\section{Alignment of the reflectance peaks in a mirror train}

\subsection{Where alignment enters}

Light is reflected once by each of $N\ge 2$ mirrors. The source has a constant spectral power per unit wavelength, $S$, and mirror $j$ has the Gaussian power reflectance
\begin{equation}
r_j(x)=R_0\exp\left[-a\,(x-\delta_j)^2\right],\qquad a=\frac{4\ln 2}{w^2}.
\label{eq:mirror}
\end{equation}
Here $x=\lambda-\lambda_0$ is the distance from the design wavelength, $R_0$ is the peak reflectance, $w$ is the full width at half maximum, and $\delta_j$ is the offset of the peak. All rays meet a given mirror at the same angle, and $x$ is integrated over the whole real line. The delivered power is $ST$, where the integrated throughput
\begin{equation}
T=\int_{-\infty}^{\infty}\prod_{j=1}^{N}r_j(x)\,dx
\label{eq:def}
\end{equation}
has the dimension of a length.

The mirrors are called aligned when every $\delta_j$ vanishes. This assumption enters when the product in Eq.~\eqref{eq:def} is replaced by the $N$th power of one curve, $R_0^N\exp(-Nax^2)$. That power is a Gaussian of full width $w/\sqrt N$, with area
\begin{equation}
T_0=R_0^N\sqrt{\frac{\pi}{Na}}=R_0^N\,w\,\sqrt{\frac{\pi}{4N\ln 2}}.
\label{eq:aligned}
\end{equation}
Consider two aligned trains with design wavelengths $\lambda_1,\lambda_2$, peaks $R_1,R_2$ and widths $w_1,w_2$. At the same $N$ and the same $S$ they deliver equal power when $R_1^Nw_1=R_2^Nw_2$, that is, when
\begin{equation}
\frac{R_2}{R_1}=\left(\frac{w_1}{w_2}\right)^{1/N}.
\label{eq:even}
\end{equation}
In what follows the offsets are allowed to differ from zero, and the other premises are kept.

\subsection{A given set of offsets}

Define the mean and the variance of the offsets within one train,
\begin{equation}
\bar\delta=\frac1N\sum_{j=1}^N\delta_j,\qquad s^2=\frac1N\sum_{j=1}^N(\delta_j-\bar\delta)^2.
\end{equation}
The deviations $\delta_j-\bar\delta$ sum to zero, so the exponent of the product separates:
\begin{equation}
\sum_{j=1}^N(x-\delta_j)^2=N(x-\bar\delta)^2+Ns^2.
\end{equation}
The passband is therefore still a Gaussian of full width $w/\sqrt N$. Its centre moves to $\bar\delta$, and its height is multiplied by $\exp(-Nas^2)$. The shift of the centre leaves the integral unchanged because the spectrum is flat, and hence
\begin{equation}
\eta\equiv\frac{T}{T_0}=e^{-X},\qquad X=Nas^2=4\ln 2\,\frac{Ns^2}{w^2}.
\label{eq:eta}
\end{equation}
Since $X\ge0$, Eq.~\eqref{eq:aligned} is an upper bound on the throughput, reached when all offsets are equal. Taylor's theorem gives, for $X\ge 0$,
\begin{equation}
1-X\le\eta\le 1-X+\tfrac12X^2.
\label{eq:bounds}
\end{equation}
The first correction to Eq.~\eqref{eq:aligned} is thus a fractional loss $X$, with a remainder of at most $X^2/2$. The condition $X\ll1$ compares the spread $s$ with the width $w/\sqrt N$ of the whole train, so the spread allowed at a fixed loss falls as $N^{-1/2}$.

\subsection{Random offsets}

Let the offsets be independent random variables of zero mean and variance $\sigma^2$, and let angle brackets denote the average over an ensemble of trains. From $Ns^2=\sum_j\delta_j^2-N\bar\delta^2$ and $\langle\bar\delta^2\rangle=\sigma^2/N$ it follows that
\begin{equation}
\langle X\rangle=(N-1)\,u,\qquad u=a\sigma^2=4\ln 2\,\frac{\sigma^2}{w^2}.
\label{eq:first}
\end{equation}
This first-order mean loss holds for any distribution with that variance. The factor is $N-1$ because one combination of the offsets, their common shift, costs no power.

To obtain the higher orders, take the offsets to be normally distributed. Apply to the variables $\delta_j/\sigma$ an orthogonal transformation whose last row is $(1,\dots,1)/\sqrt N$. The new variables $z_1,\dots,z_N$ are again independent standard normal variables, and $z_N=\sqrt N\,\bar\delta/\sigma$. The transformation preserves the sum of squares, so that
\begin{equation}
X=u\sum_{k=1}^{N-1}z_k^2.
\end{equation}
For $p>0$ each variable contributes a factor $\langle\exp(-puz_k^2)\rangle=(1+2pu)^{-1/2}$ to $\langle\eta^p\rangle$. The cases $p=1$ and $p=2$ give the mean and the standard deviation $\Delta\eta$ from train to train:
\begin{equation}
\langle\eta\rangle=(1+2u)^{-(N-1)/2},\qquad
(\Delta\eta)^2=(1+4u)^{-(N-1)/2}-(1+2u)^{-(N-1)}.
\label{eq:mean}
\end{equation}
With $\langle z_k^4\rangle=3$, the second moment of $X$ is $[3(N-1)+(N-1)(N-2)]u^2=(N^2-1)u^2$. Averaging Eq.~\eqref{eq:bounds} then yields
\begin{equation}
0\le (N-1)u-\bigl(1-\langle\eta\rangle\bigr)\le B,\qquad B=\tfrac12(N^2-1)\,u^2.
\label{eq:remainder}
\end{equation}
The first correction overstates the mean loss by no more than $B$.

The mean can also be obtained from a single mirror. Averaging Eq.~\eqref{eq:mirror} over its offset gives
\begin{equation}
\langle r_j(x)\rangle=\frac{R_0}{\sqrt{1+2u}}\exp\left(-\frac{ax^2}{1+2u}\right),
\end{equation}
a Gaussian that is lower and wider by the same factor $\sqrt{1+2u}$. For independent offsets the mean of the product is the product of the means, so Eq.~\eqref{eq:aligned} applies to this averaged curve. The reduced peak enters $N$ times and the increased width once, which reproduces $\langle\eta\rangle$ in Eq.~\eqref{eq:mean}.

\subsection{The corrected break-even condition}

Let the two trains have scatter parameters $u_1$ and $u_2$. Their mean powers are equal when $R_1^Nw_1\langle\eta_1\rangle=R_2^Nw_2\langle\eta_2\rangle$, or
\begin{equation}
\frac{R_2}{R_1}=\left(\frac{w_1}{w_2}\right)^{1/N}
\left(\frac{1+2u_2}{1+2u_1}\right)^{(N-1)/(2N)}.
\label{eq:evenfull}
\end{equation}
To first order in $u_1$ and $u_2$,
\begin{equation}
\ln\frac{R_2}{R_1}\simeq\frac1N\ln\frac{w_1}{w_2}+\left(1-\frac1N\right)(u_2-u_1).
\label{eq:evenfirst}
\end{equation}
Equation~\eqref{eq:even} survives unchanged if $\sigma/w$ is the same in both trains. Otherwise the correction gains weight as mirrors are added: the bandwidth term falls as $1/N$, whereas the scatter term tends to $u_2-u_1$.

To connect the offsets with the mirrors, let each peak wavelength be proportional to the multilayer period, as Bragg's law gives at fixed angle and fixed mean refractive index. Let the period errors leave the peak reflectance and the width unchanged, and let them have the same relative standard deviation $\epsilon$ in both trains. For train $i$,
\begin{equation}
\sigma_i=\epsilon\lambda_i,\qquad u_i=k_i\epsilon^2,\qquad k_i=4\ln 2\left(\frac{\lambda_i}{w_i}\right)^2.
\label{eq:period}
\end{equation}
The train with the smaller fractional bandwidth $w_i/\lambda_i$ then loses the larger fraction of its mean power.

\subsection{Size of the correction for ten mirrors near 11.3 nm}

Train 2 is a model of $N=10$ Mo/Be mirrors at $\lambda_2=11.3$~nm. It has an assumed peak reflectance $R_2=0.70$, an assumed width $w_2=0.30$~nm and an assumed period scatter $\epsilon=0.2$\,\%. All results below belong to this model.

The aligned train has a passband of full width 0.095~nm and a throughput $T_0=0.00285$~nm. The peak wavelengths scatter by $\sigma_2=0.0226$~nm, so that $u_2=0.0157$. The first correction, Eq.~\eqref{eq:first}, is a loss of 14.2\,\%. Equation~\eqref{eq:mean} gives a mean loss of 13.0\,\% and a mean throughput of 0.00248~nm. Table~\ref{tab:loss} adds two further assumed values of $\epsilon$. Each doubling of $\epsilon$ multiplies the first correction by 4 and the bound on its remainder by 16.

\begin{table}[ht]
\centering
\caption{Loss in the model Mo/Be train from normally distributed period errors. The last four columns are percentages of the aligned throughput $T_0$.}
\label{tab:loss}
\begin{tabular}{ccccc}
\hline
$\epsilon$ (\%) & $(N-1)u_2$ & $1-\langle\eta_2\rangle$ & $B$ & $\Delta\eta_2$\\
\hline
0.1 & 3.54 & 3.47 & 0.08 & 1.60\\
0.2 & 14.16 & 13.01 & 1.23 & 5.64\\
0.4 & 56.65 & 41.35 & 19.61 & 14.15\\
\hline
\end{tabular}
\end{table}

Inverting Eq.~\eqref{eq:mean} shows that a mean fraction of at least $\eta_{\mathrm t}$ is retained when
\begin{equation}
\epsilon^2\le\frac{\eta_{\mathrm t}^{-2/(N-1)}-1}{2k_2}.
\end{equation}
For $\eta_{\mathrm t}=0.9$ the period scatter may not exceed 0.174\,\%.

For the break-even, let train 1 be a second model with the assumed values $\lambda_1=13.5$~nm, $R_1=0.65$ and $w_1=0.50$~nm. Equation~\eqref{eq:even} requires $R_2/R_1=1.052$. At $\epsilon=0.2$\,\% one has $u_1=0.0081$, and Eq.~\eqref{eq:evenfull} raises the required ratio to 1.060. The scatter term in Eq.~\eqref{eq:evenfirst} is 13.5\,\% of the bandwidth term.

With the assumed peaks, the aligned power ratio $Q_0=(R_2/R_1)^Nw_2/w_1=1.26$ favours train 2. Period scatter changes the ratio of the mean powers to
\begin{equation}
Q=Q_0\left(\frac{1+2k_1\epsilon^2}{1+2k_2\epsilon^2}\right)^{(N-1)/2},
\end{equation}
which is 1.18 at $\epsilon=0.2$\,\%. Because $k_2>k_1$, $Q$ decreases monotonically with $\epsilon$. Setting $Q=1$ gives
\begin{equation}
\epsilon_*^2=\frac{g-1}{2\,(k_2-g\,k_1)},\qquad g=Q_0^{2/(N-1)},
\end{equation}
which is positive for $1<g<k_2/k_1$. The model satisfies this condition, with $g=1.05$ and $k_2/k_1=1.95$. The model Mo/Be train therefore delivers the greater mean power for a period scatter below $\epsilon_*=0.381$\,\%, and the smaller mean power above it.

The plot below shows $Q$ against $\epsilon$ for $N=10$, with the design wavelengths, peaks and widths of both trains held at their assumed values. The ratio starts at the aligned value $Q_0=1.26$ and falls through unity at $\epsilon_*$. Keeping $\ln Q$ to first order in $u_1$ and $u_2$, as in Eq.~\eqref{eq:evenfirst}, gives $Q\simeq Q_0\exp[-(N-1)(u_2-u_1)]$, which follows the full result at small scatter and reaches the break-even slightly too early.

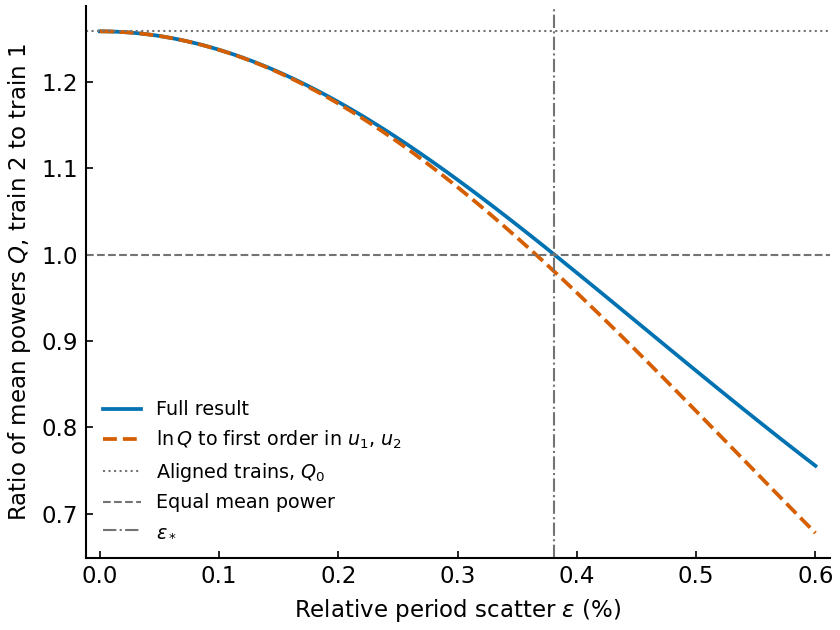

